# Which prior for a between-scanner standard deviation, with four scanners?

I am comparing four lithography scanners on overlay, with $n$ = 25 wafers each. Take made-up scanner means of -0.8, -0.2, 0.3 and 0.7 nm, and an assumed wafer-to-wafer standard deviation $\sigma_E$ = 1.5 nm. Should my prior on the between-scanner standard deviation $\sigma_A$ be flat or $1/\sigma_A$? What would more wafers or scanners change?

## Answer

Of the two, take the flat prior: its posterior is proper (normalisable) for $a\ge3$ scanners, whereas $1/\sigma_A$ gives an improper posterior for every $a$.

**Model and dimensions**

Let $y_{ij}=\mu+A_i+e_{ij}$, with independent zero-mean normal terms of variances $\sigma_A^2$ and known $\sigma_E^2>0$, and a flat prior on $\mu$. The scanner means $\bar y_i$ have variance $v=\sigma_A^2+\tau^2$, where $\tau=\sigma_E/\sqrt n$. With $S=\sum_i(\bar y_i-\bar y)^2$, their likelihood is proportional to

$$v^{-a/2}\exp\left[-\frac{S+a(\mu-\bar y)^2}{2v}\right].$$

Integrating over $\mu$ supplies a factor $\sqrt v$. The three lengths $\sigma_A,\tau,\sqrt S$ form two ratios, $x=\sigma_A/\tau$ and $Q=S/\tau^2$. With $k=a-1$,

$$L(x)=(1+x^2)^{-k/2}\exp\left[-\frac{Q}{2(1+x^2)}\right].$$

**Small and large $\sigma_A$**

Expanding in $x^2$ and $x^{-2}$ gives

$$L=e^{-Q/2}\left[1+\tfrac12(Q-k)x^2+O(x^4)\right],$$

$$L=x^{-k}\left[1-\frac{k+Q}{2x^2}+O(x^{-4})\right].$$

The tail's correction equals its leading term at the crossover $x_c=\sqrt{(k+Q)/2}$.

For a prior $x^{-p}$, convergence at zero requires $p<1$, and at infinity $k+p>1$. The posterior is therefore proper if and only if

$$\boxed{2-a<p<1.}$$

The choice $p=1$ diverges logarithmically at zero. The flat prior, $p=0$, used from here on, needs $a\ge3$. Its $m$th posterior moment ($m>0$) needs $a>m+2$, so four scanners give a finite mean but infinite variance.

**Small and large $Q=nS/\sigma_E^2$**

Since $d\ln L/dx=x[Q-k(1+x^2)]/(1+x^2)^2$, the mode lies at zero for $Q\le k$ and at $\sqrt{Q/k-1}$ otherwise.

For $a=4$, substitute $t=(1+x^2)^{-1/2}$ in $\int xL\,dx$ and $u=xt$ in $\int L\,dx$:

$$\langle x\rangle=\frac{\int_0^1e^{-Qt^2/2}\,dt}{\int_0^1e^{-Q(1-u^2)/2}\,du}.$$

At small $Q$, numerator and denominator begin $1-Q/6$ and $1-Q/3$, so

$$\langle\sigma_A\rangle=\tau\left[1+Q/6+O(Q^2)\right].$$

At large $Q$, the numerator tends to the Gaussian integral $\sqrt{\pi/2Q}$. Expanding the denominator about $u=1$ gives $Q^{-1}+Q^{-2}+O(Q^{-3})$, so

$$\langle\sigma_A\rangle=\sqrt{\pi S/2}\left[1-1/Q+O(Q^{-2})\right].$$

The leading terms, set by noise and by scanner spread respectively, cross at $Q=2/\pi$.

**Many wafers, many scanners**

As $n\to\infty$ at fixed $S>0$, the posterior becomes proportional to $\sigma_A^{-k}e^{-S/2\sigma_A^2}$, so $S/\sigma_A^2$ is $\chi^2_{a-2}$ distributed. For $a>4$, its moments and Stirling's series give

$$\frac{\operatorname{Var}\sigma_A}{\langle\sigma_A\rangle^2}=\frac{2}{a-4}\,\frac{\Gamma(\frac{a-2}{2})^2}{\Gamma(\frac{a-3}{2})^2}-1=\frac1{2a}\left[1+\frac{17}{4a}+O(a^{-2})\right].$$

Unlimited wafers thus leave a finite relative width, which falls as $(2a)^{-1/2}$ for $a\gg17/4$.

**Your numbers**

In this model $\tau$ = 0.300 nm, $S$ = 1.26 nm² and $Q$ = 14. At this $S$, the mode leaves zero once $n$ exceeds $k\sigma_E^2/S$ = 5.36.

| Quantity | $\sigma_A$ (nm) |
|---|---|
| Mode | 0.574 |
| Tail crossover $\tau x_c$ | 0.875 |
| Mean | 1.28 |
| Mean, two-term large-$Q$ formula | 1.31 |
| Upper credible bound, probability $P$ = 0.95 | 3.33 |

With unlimited wafers and the same $S$, the $\chi^2_2$ law puts that bound at $\sqrt{S/(-2\ln P)}$ = 3.50 nm, so the bound does not shrink towards zero.

The upper credible bound passes through a shallow minimum as wafers are added, then rises towards this limit. It is plotted against $n$ with the posterior mean and mode, for four scanners and the flat prior, at fixed $S$ = 1.26 nm², $\sigma_E$ = 1.5 nm and $P$ = 0.95. The mode stays at zero up to $n$ = 5.36, where $Q=k$, while the mean remains positive and, at large $n$, joins the two-term large-$Q$ formula in approaching $\sqrt{\pi S/2}$ = 1.41 nm.

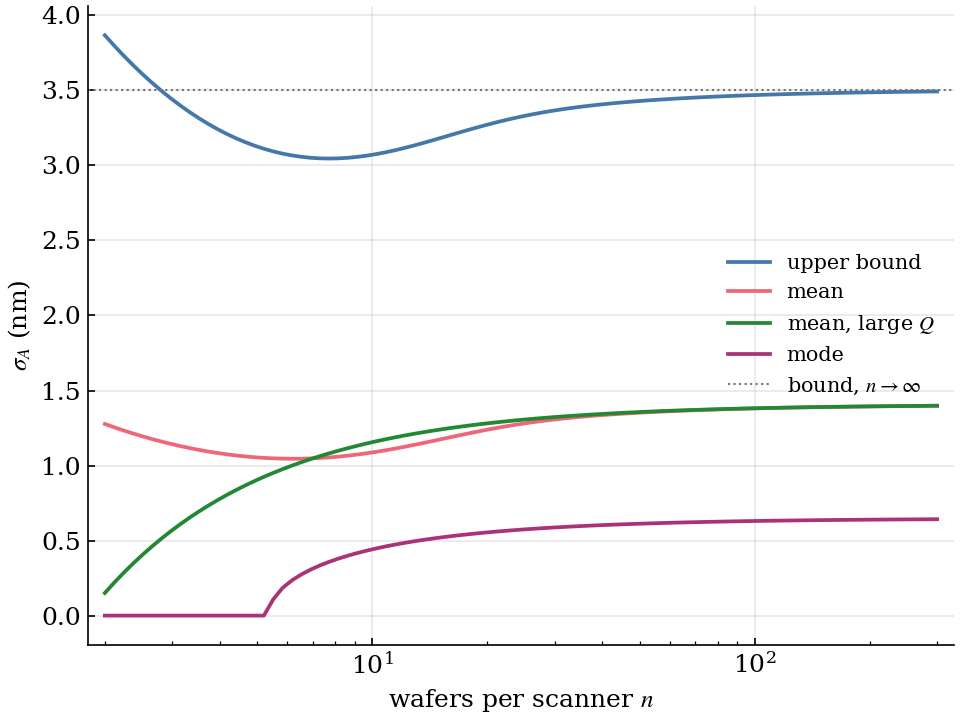

